# Resonant tunnelling between Laughlin edges

## The model

**Lecturer:** Take two counter-propagating Laughlin edges of filling $\nu$, coupled at a constriction that holds one resonant level. The claim is that for $1/4<\nu<1$ the linear conductance $G$ on resonance tends to $\nu e^2/h$ as the temperature $T$ goes to zero. Near resonance it depends on the detuning $\delta$ through $\delta/T^{1-\nu}$, and its tails fall as $|\delta|^{-2/\nu}T^{2/\nu-2}$.

**Student:** Laughlin fillings are $1/m$ with $m$ odd, so your range contains $1/3$ and nothing else. What does it mean to derive exponents as functions of $\nu$?

**Lecturer:** We use a model in which $\nu$ becomes a continuous parameter $g$. Set $\hbar=k_B=1$, so that $h=2\pi$. Let $Q$ be the charge that has passed the constriction, and define $\phi=2\pi Q/e$. In imaginary time write $\phi(\tau)=T\sum_n\phi_ne^{-i\omega_n\tau}$ with $\omega_n=2\pi nT$.

Without backscattering the edges carry the current $\nu e^2V/h$ at voltage $V$, so they act on $Q$ as a resistance. Our first premise is that a resistance $R$, ohmic up to a cutoff energy $D\gg T$, gives $Q$ the Gaussian Caldeira–Leggett action $\tfrac12RT\sum_n|\omega_n||Q_n|^2$. With $R=h/(ge^2)$ this is

$$S_0=\frac{T}{4\pi g}\sum_n|\omega_n|\,|\phi_n|^2. \tag{1}$$

The edges have $g=\nu$. Now take instead one spinless, fully transmitting channel, of resistance $h/e^2$, in series with a resistor $R_s$. The same charge passes both, so their actions add and

$$g=\frac{1}{1+R_se^2/h}.$$

The choice $R_s=h/e^2$, which is 2.58 × 10⁴ Ω, gives $g=1/2$. In both systems the conductance without backscattering is $G_0=ge^2/h$.

**Student:** Then your perfect resonance in that circuit has half a conductance quantum. That does not sound perfect.

**Lecturer:** $G$ refers to the voltage across the whole circuit. The mean voltages across level and resistor add, so the level's own conductance is $(1/G-R_s)^{-1}$. That equals $e^2/h$ when $G=G_0$.

**Student:** But the level appears nowhere in (1).

**Lecturer:** We take $D$ below the tunnel broadening of the level, and represent the level by a weak potential for $\phi$. Passing one electron leaves the constriction in the same state, so the potential has period $2\pi$. We take the structure symmetric under exchange of source and drain, which makes the potential even:

$$U(\phi)=\delta\cos\phi+\sum_{k\ge2}v_k\cos k\phi,\qquad |\delta|,|v_k|\ll D. \tag{2}$$

The energy $\delta$ is the one-quasiparticle amplitude. We take it to pass linearly through zero as a gate moves the level through resonance. Without the symmetry there would also be a term in $\sin\phi$, and two parameters would have to be tuned.

**Student:** Why call that a quasiparticle amplitude? You built the period from whole electrons.

**Lecturer:** The circuit equation $RI=V-\partial U/\partial Q$ gives the mean current

$$I=G_0V-I_B,\qquad I_B=ge\,\langle U'(\phi)\rangle. \tag{3}$$

The ideal current $G_0V$ advances $\phi$ at the rate $geV$. An event generated by $e^{\pm ik\phi}$ therefore exchanges the energy $kgeV$ with the source, and by (3) it contributes a charge $kge$ to the backscattered current $I_B$. For $g=\nu$ that is $k$ Laughlin quasiparticles.

Both derivations need the correlations of these exponentials. Equation (1) gives $\langle|\phi_n|^2\rangle=2\pi g/(T|\omega_n|)$, which we cut off with a factor $e^{-|\omega_n|/D}$. The series $\sum_{n\ge1}\rho^n\cos(n\theta)/n=-\tfrac12\ln(1-2\rho\cos\theta+\rho^2)$ gives, when $\tau$ and $1/T-\tau$ are large compared with $1/D$,

$$\sum_{n\ge1}\frac{1-\cos\omega_n\tau}{n}\,e^{-\omega_n/D}=\ln s(\tau),\qquad s(\tau)=\frac{D\sin\pi T\tau}{\pi T}. \tag{4}$$

Hence $\langle[\phi(\tau)-\phi(0)]^2\rangle=4g\ln s(\tau)$, and the Gaussian average is

$$\langle e^{ik\phi(\tau)}e^{-ik\phi(0)}\rangle=s(\tau)^{-2\Delta_k},\qquad \Delta_k=k^2g. \tag{5}$$

We call $\Delta_k$ the dimension of the operator.

## First derivation: renormalisation and the two limits

**Student:** Setting $\delta=0$ removes one term of (2). All the others still reflect, so I see no reason for $G$ to reach $G_0$.

**Lecturer:** Lower the cutoff from $D$ to $De^{-\ell}$ by averaging over the modes in between. Their variance is

$$2\int_{De^{-\ell}}^{D}\frac{d\omega}{2\pi}\,\frac{2\pi g}{\omega}=2g\ell.$$

To first order in $U$, the average multiplies $\cos k\phi$ by $e^{-k^2g\ell}$. Let $u_k$ be the $k$th amplitude divided by the current cutoff, starting from $u_1=\delta/D$ and $u_k=v_k/D$. Then

$$\frac{du_k}{d\ell}=(1-k^2g)\,u_k. \tag{6}$$

We take the terms generated by the averaging to be local in time. They cannot change the coefficient of the non-analytic $|\omega_n|$ in (1), so $g$ stays fixed.

For $g<1$ the amplitude $u_1$ grows. The next one, $u_2$, decays if $4g>1$, and then so do all the higher ones. An energy dependence of the reflection adds operators with extra derivatives. Each derivative raises the dimension by one, so these have dimension at least $1+g$ and decay too. For $1/4<g<1$ there is thus a single growing amplitude. Tune it to zero and the flow ends at the free action (1), with $G=G_0$.

**Student:** And at $\nu=1/5$?

**Lecturer:** There $u_2$ grows as $e^{\ell/5}$, so tuning $\delta$ does not bring the flow to (1). That is the origin of the bound $1/4$.

**Student:** I have two objections to (6). At second order, $\cos2\phi$ times $\cos3\phi$ regenerates $\cos\phi$. And a linear equation cannot be trusted once $u_1$ is of order one.

**Lecturer:** The first effect shifts the gate voltage of the resonance. We measure $\delta$ from the point where the total coefficient of $\cos\phi$ vanishes.

For the second, we use (6) while $u_1$ is still small. As $\delta/D\to0$, the flow needs an ever longer interval of $\ell$ to reach any fixed small $u_1$, and the initial values of the other amplitudes die out during that interval. All such flows then follow one trajectory, whatever its later nonlinear form. They differ in the energy at which they pass a given point of it. We label that energy by the cutoff at which the linear solution $|u_1|=(|\delta|/D)\,e^{(1-g)\ell}$ would reach one:

$$T_B=D\left(\frac{|\delta|}{D}\right)^{1/(1-g)}.$$

The ratio $G/G_0$ is dimensionless and is unchanged by the elimination of fast modes, so it is a function of $T_B/T$. In the limit $T,T_B\ll D$ we therefore have

$$G=G_0f(X),\qquad X=\frac{\delta}{D}\left(\frac{D}{\pi T}\right)^{1-g},\qquad |X|=\left(\frac{T_B}{\pi T}\right)^{1-g}. \tag{7}$$

The function $f$ is even, because the shift $\phi\to\phi+\pi$ reverses the sign of $\delta$.

**Student:** An unknown function is not yet a line shape. Compute some of it.

**Lecturer:** Consider a perturbation $\tfrac v2(O+O^\dagger)$, where $O$ transfers a charge $q$ and has the correlation $s^{-2\Delta}$. The golden rule gives the rate of events that draw an energy $E$ from the source:

$$W(E)=\frac{v^2}{4}\int_{-\infty}^{\infty}dt\,\frac{e^{iEt}}{s(it+0^+)^{2\Delta}}.$$

Shift the contour by $t\to t-i/(2T)$. The sine in $s$ becomes a hyperbolic cosine, and

$$W(E)=\frac{v^2}{4}\left(\frac{\pi T}{D}\right)^{2\Delta}e^{E/2T}\int_{-\infty}^{\infty}\frac{\cos Et\;dt}{\cosh^{2\Delta}\pi Tt}.$$

The net current is $q[W(qV)-W(-qV)]$, which to first order in $V$ is $q^2VW(0)/T$. The process therefore has the conductance

$$K=\frac{q^2v^2B(\Delta)}{4\pi T^2}\left(\frac{\pi T}{D}\right)^{2\Delta},\qquad B(\Delta)=\int_{-\infty}^{\infty}\frac{dz}{\cosh^{2\Delta}z}. \tag{8}$$

For backscattering, $K$ is subtracted from $G_0=ge^2/2\pi$. With $v=\delta$, $q=ge$ and $\Delta=g$ we find the centre of the line:

$$f(X)\simeq1-\frac{\pi^2}{2}\,g\,B(g)\,X^2,\qquad |X|\ll1. \tag{9}$$

Equation (8) also gives the loss on resonance. The term $v_2$ has $\Delta=4g$ and removes a conductance proportional to $T^{8g-2}$. The derivative terms remove one that vanishes at least as fast as $T^{2g}$. Both go to zero with $T$ when $g>1/4$.

**Student:** Equation (9) turns negative at large $X$. You cannot get tails out of it.

**Lecturer:** The tails need a further premise: the growth of $u_1$ continues, without stopping at another fixed point, until $\phi$ is pinned in the minima of the cosine. For $T\ll T_B$, charge then moves by rare slips of $\phi$ through $2\pi$. Each lasts a time of order $1/T_B$ and carries one electron.

Take a slip at time $0$ and the reverse slip at time $\tau$. This rectangular path has

$$|\phi_n|^2=\frac{8\pi^2(1-\cos\omega_n\tau)}{\omega_n^2}.$$

Insert it in (1) and cut off the sum at $T_B$. The sum is the one in (4), so

$$S_0=\frac2g\sum_{n\ge1}\frac{1-\cos\omega_n\tau}{n}\,e^{-\omega_n/T_B}=\frac2g\ln\frac{T_B\sin\pi T\tau}{\pi T}.$$

The weight $e^{-S_0}$ has the form (5), with cutoff $T_B$ and dimension $1/g$. Since $1/g>1$, the dimensionless slip amplitude decays as the cutoff is lowered, so the pinned state is stable. A slip through $4\pi$ has dimension $4/g$ and enters with a higher power of $T$.

**Student:** You have not computed the amplitude of a slip. It could depend on $\delta$ in any way at all.

**Lecturer:** By the argument that led to (7), $T_B$ is the single energy scale of the trajectory. The amplitude is therefore $wT_B$, with a pure number $w$ that depends on $g$. The slips now carry the whole current, so $G=K$. Put $v=wT_B$, $q=e$ and $\Delta=1/g$ in (8), and replace $D$ by $T_B$:

$$f\simeq\frac{\pi^2w^2B(1/g)}{2g}\left(\frac{\pi T}{T_B}\right)^{2/g-2}=\frac{\pi^2w^2B(1/g)}{2g}\,|X|^{-2/g},\qquad |X|\gg1. \tag{10}$$

Written in terms of the detuning, the tails are

$$G\propto|\delta|^{-2/g}\,T^{2/g-2}.$$

Between (9) and (10), $f$ passes from one to zero, so it first reaches $1/2$ at some number $X_{1/2}$. The half width of the line is

$$\delta_{1/2}=X_{1/2}\,D\left(\frac{\pi T}{D}\right)^{1-g}. \tag{11}$$

Setting $g=\nu$ gives the claim. At $\nu=1/3$ the width goes as $T^{2/3}$ and the tails as $\delta^{-6}T^4$. In the circuit with $g=1/2$ the width goes as $T^{1/2}$ and the tails as $\delta^{-4}T^2$.

## Second derivation: a scattering problem for free fermions

**Student:** You assumed that the flow connects your two limits, and you found neither $w$ nor $X_{1/2}$. I want a derivation that uses no flow and no slips.

**Lecturer:** Take the circuit with $g=1/2$, keep the term $\delta\cos\phi$, and sum all orders in $\delta$. We start again from (1)–(5). Integration over the constant part of $\phi$ removes every term with unequal numbers of $e^{i\phi}$ and $e^{-i\phi}$. In the remaining terms the Gaussian average gives a factor $|s|^{2g}$ for each pair of like sign, and $|s|^{-2g}$ for each pair of opposite sign. At $2g=1$,

$$\Big\langle\prod_ie^{-i\phi(\tau_i)}e^{i\phi(\tau_i')}\Big\rangle=\left|\frac{\prod_{i<j}s(\tau_i-\tau_j)\,s(\tau_i'-\tau_j')}{\prod_{i,j}s(\tau_i-\tau_j')}\right|=\left|\det\frac{1}{s(\tau_i-\tau_j')}\right|.$$

The last step is Cauchy's determinant identity in its trigonometric form.

By Wick's theorem, such a determinant is a correlation function of free fermions. Introduce a chiral fermion $c(x)$ of unit velocity, with $H_0=-i\int c^\dagger\partial_xc\,dx$. At $x=0$ its propagator is

$$\langle c(\tau)c^\dagger(0)\rangle=\frac{T}{2\sin\pi T\tau}=\frac{D}{2\pi s(\tau)}.$$

So $\sqrt{2\pi/D}\;c$ reproduces the determinant.

**Student:** It reproduces the determinant with its sign, and you need the absolute value. Your exponentials commute under time ordering, and fermions do not.

**Lecturer:** Attach a Majorana operator $\gamma$, with $\gamma^\dagger=\gamma$ and $\gamma^2=1$, that anticommutes with $c$. The products $\gamma c$ commute under time ordering, and reordering the factors $\gamma$ cancels the sign of the determinant. The Hamiltonian

$$H=H_0+\frac\delta2\sqrt{\frac{2\pi}{D}}\,\big[\gamma c(0)+c^\dagger(0)\gamma\big]$$

thus has the same expansion as the original problem, order by order.

Write $c=(\eta_1+i\eta_2)/\sqrt2$, with Hermitian fields obeying $\{\eta_a(x),\eta_b(x')\}=\delta_{ab}\,\delta_{\rm D}(x-x')$, where $\delta_{\rm D}$ is the Dirac function. Then

$$H=H_0+i\kappa\,\gamma\,\eta_2(0),\qquad \kappa=\delta\sqrt{\pi/D}.$$

The field $\eta_1$ passes the contact unchanged. The Heisenberg equations for the other two operators are linear:

$$(\partial_t+\partial_x)\eta_2=-\kappa\gamma\,\delta_{\rm D}(x),\qquad \partial_t\gamma=2\kappa\,\eta_2(0).$$

**Student:** The first equation makes $\eta_2$ jump at the origin, so $\eta_2(0)$ in the second is undefined.

**Lecturer:** Spread the contact over a narrow profile of unit area. The field changes in proportion to the accumulated area of the profile, so its average over the profile is the mean of the incoming and outgoing values. For components varying as $e^{-iEt}$ the equations become

$$\eta_{\rm out}-\eta_{\rm in}=-\kappa\gamma,\qquad -iE\gamma=\kappa\,(\eta_{\rm in}+\eta_{\rm out}).$$

Eliminating $\gamma$ gives $\eta_{\rm out}=S(E)\,\eta_{\rm in}$, with

$$S(E)=\frac{E-i\Gamma}{E+i\Gamma},\qquad \Gamma=\kappa^2=\frac{\pi\delta^2}{D}. \tag{12}$$

Recombine the two fields:

$$c_{\rm out}(E)=\frac{1+S}{2}\,c_{\rm in}(E)+\frac{1-S}{2}\,c_{\rm in}^\dagger(-E).$$

An incoming particle leaves as a hole with probability

$$P(E)=\left|\frac{1-S}{2}\right|^2=\frac{\Gamma^2}{E^2+\Gamma^2},$$

and as a particle with probability $1-P(E)$.

**Student:** These fermions are not electrons. You cannot put $P$ into the Landauer formula with charge $e$.

**Lecturer:** We count the charge with (3). Each backscattering event changes the number of $c$ fermions by one, contributes $e/2$ to the backscattered charge, and exchanges the energy $eV/2$. So the incoming fermions have the chemical potential $\mu=eV/2$, and $I_B$ is $e/2$ times the rate at which fermions are lost.

With $n_F(E)=1/(e^{E/T}+1)$, the incoming occupation is $n_F(E-\mu)$. An incoming state at $-E$ is empty with probability $1-n_F(-E-\mu)=n_F(E+\mu)$. The outgoing occupation is therefore $(1-P)\,n_F(E-\mu)+P\,n_F(E+\mu)$, and

$$I_B=\frac e2\int\frac{dE}{2\pi}\,P(E)\,\big[n_F(E-\mu)-n_F(E+\mu)\big].$$

For $P=1$ the integral of the bracket is $2\mu$. Then $I_B=e^2V/4\pi=G_0V$, and the current is blocked completely. For general $P$, expansion to first order in $V$ gives

$$\frac{G}{G_0}=\int_{-\infty}^{\infty}dE\,\big(-n_F'(E)\big)\,\frac{E^2}{E^2+\Gamma^2}. \tag{13}$$

At $\delta=0$ this equals one at every temperature. For any $\delta\ne0$ it tends to zero as $T\to0$.

**Student:** I still have to see the variable $X$ come out.

**Lecturer:** Scaling $E$ by $T$ shows that (13) depends on the one combination

$$y=\frac{\Gamma}{2\pi T}=\frac{\delta^2}{2DT}=\frac\pi2X^2,\qquad X=\frac{\delta}{\sqrt{\pi DT}}.$$

This $X$ is that of (7) at $g=1/2$. To do the integral, use

$$P(E)=\Gamma\int_0^\infty e^{-\Gamma t}\cos Et\,dt,\qquad \int dE\,(-n_F')\cos Et=\frac{\pi Tt}{\sinh\pi Tt}.$$

With $z=2\pi Tt$ we obtain

$$f=1-y\int_0^\infty\frac{z\,e^{-(y+1/2)z}}{1-e^{-z}}\,dz=1-y\,\psi_1\!\left(y+\tfrac12\right), \tag{14}$$

where $\psi_1$ is the trigamma function.

At the centre of the line, $\psi_1(1/2)=\pi^2/2$ gives

$$f\simeq1-\frac{\pi^3}{4}X^2. \tag{15}$$

Since $B(1/2)=\pi$, this agrees with (9), coefficient included.

In the tails, $\Gamma\gg T$, replace the denominator in (13) by $\Gamma^2$ and use $\int(-n_F')E^2\,dE=\pi^2T^2/3$:

$$f\simeq\frac{\pi^2T^2}{3\Gamma^2}=\frac{D^2T^2}{3\delta^4}=\frac{1}{3\pi^2X^4}. \tag{16}$$

These are the powers $\delta^{-4}T^2$ of (10). Since $B(2)=4/3$, comparison also fixes $w=1/(2\pi^2)$ at $g=1/2$.

**Student:** Your peak is perfect because you dropped $v_2$. The first derivation at least showed why that is allowed.

**Lecturer:** The fermions show it too. The operator $e^{-2i\phi}$ is the leading term in the product of two factors $e^{-i\phi}$ at nearby times. Since $c^2=0$, that term is $c\,\partial_xc$. It turns a particle into a hole with a first-order amplitude proportional to $v_2E$, because of the derivative. The probability is proportional to $v_2^2E^2$, and its thermal average to $v_2^2T^2$. This loss vanishes as $T\to0$, with the power $8g-2=2$ found before.

**Student:** Then give me the width as a number.

**Lecturer:** The integrand of (13) decreases as $\Gamma$ grows, so there is one half-maximum point on each side of the peak. Solving $f=1/2$ in (14) gives $y=$ 0.161 and $X_{1/2}=$ 0.320. The half width is $\delta_{1/2}=X_{1/2}\sqrt{\pi DT}$, as in (11).

Take a model circuit with an assumed cutoff $D/k_B=$ 10 K. The full width $2\delta_{1/2}$ is 0.0691 meV at 0.05 K and 0.138 meV at 0.2 K, so four times the temperature doubles it. At $X=$ 0.05, the full formula (14) gives $f=$ 0.9809 and the centre formula (15) gives 0.9806. At $X=$ 2, it gives $f=$ 0.00209 and the tail formula (16) gives 0.00211.

The conductance $G/G_0$ from (14) is plotted against the detuning $\delta$ at 0.05 K and 0.2 K, for $g=1/2$ and $D/k_B=$ 10 K. Both lines reach $G_0$ on resonance, and they fall to half of it at $|\delta|=$ 0.0346 meV and 0.0691 meV respectively. Cooling narrows the line as $T^{1/2}$ and leaves its height and shape unchanged.

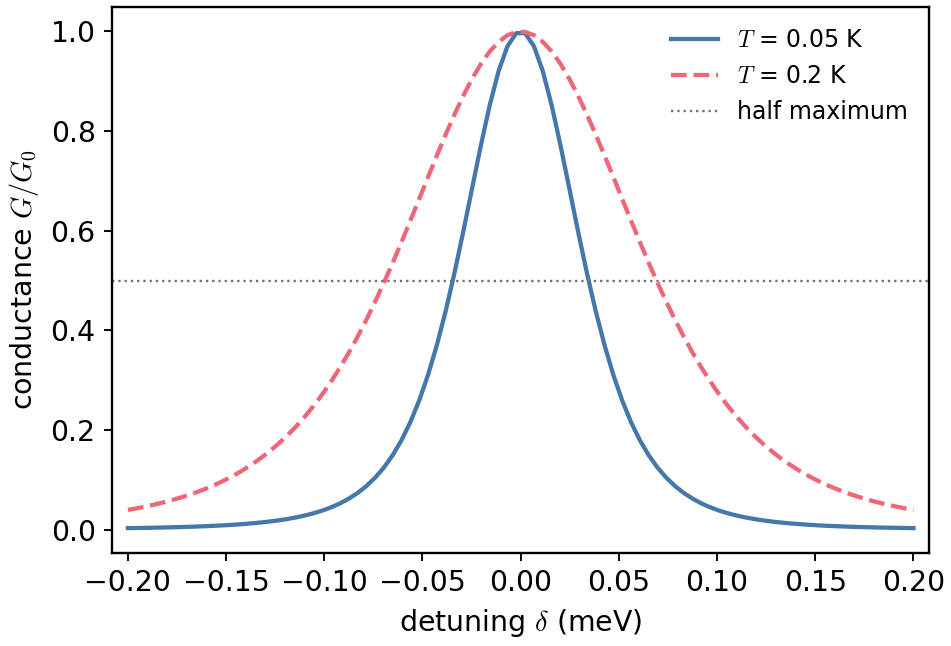

## What each route assumes

**Student:** The two derivations agree, but they start from the same equations. Which premises do they share?

**Lecturer:** They share the model. The edges, or the spinless channel with its resistor, are ohmic up to $D$ and have the action (1). The level is broader than $D$ and acts as the weak periodic potential (2). The structure is symmetric, so that one gate can tune the one-quasiparticle amplitude through zero. The response is linear in $V$, and both $T$ and $T_B$ are small compared with $D$.

**Student:** And what does the first add?

**Lecturer:** It takes $1/4<g<1$, so that a single amplitude grows. It takes the terms generated by averaging to be local in time, so that $g$ is fixed. For the tails it assumes that the flow runs on to the pinned state and that transport there is by rare slips. From these premises it obtains the perfect peak, the scaling form, the width exponent, the tail exponents and the curvature at the centre for every $g$ in the range. It leaves $w$ and $X_{1/2}$ undetermined.

**Student:** And the second?

**Lecturer:** It takes $g=1/2$, that is $R_s=h/e^2$, because Cauchy's identity requires the power $2g=1$. It keeps $\delta\cos\phi$ to all orders and treats $v_2$ at lowest order, with the higher terms of (2) left out. It takes the contact to be pointlike and the incoming fermions to be in equilibrium at the chemical potential $eV/2$. It assumes nothing about a flow or a pinned state, and it yields the whole function (14). At $g=1/2$ it therefore proves the tail law (10), which the first route obtained from the premise of pinning.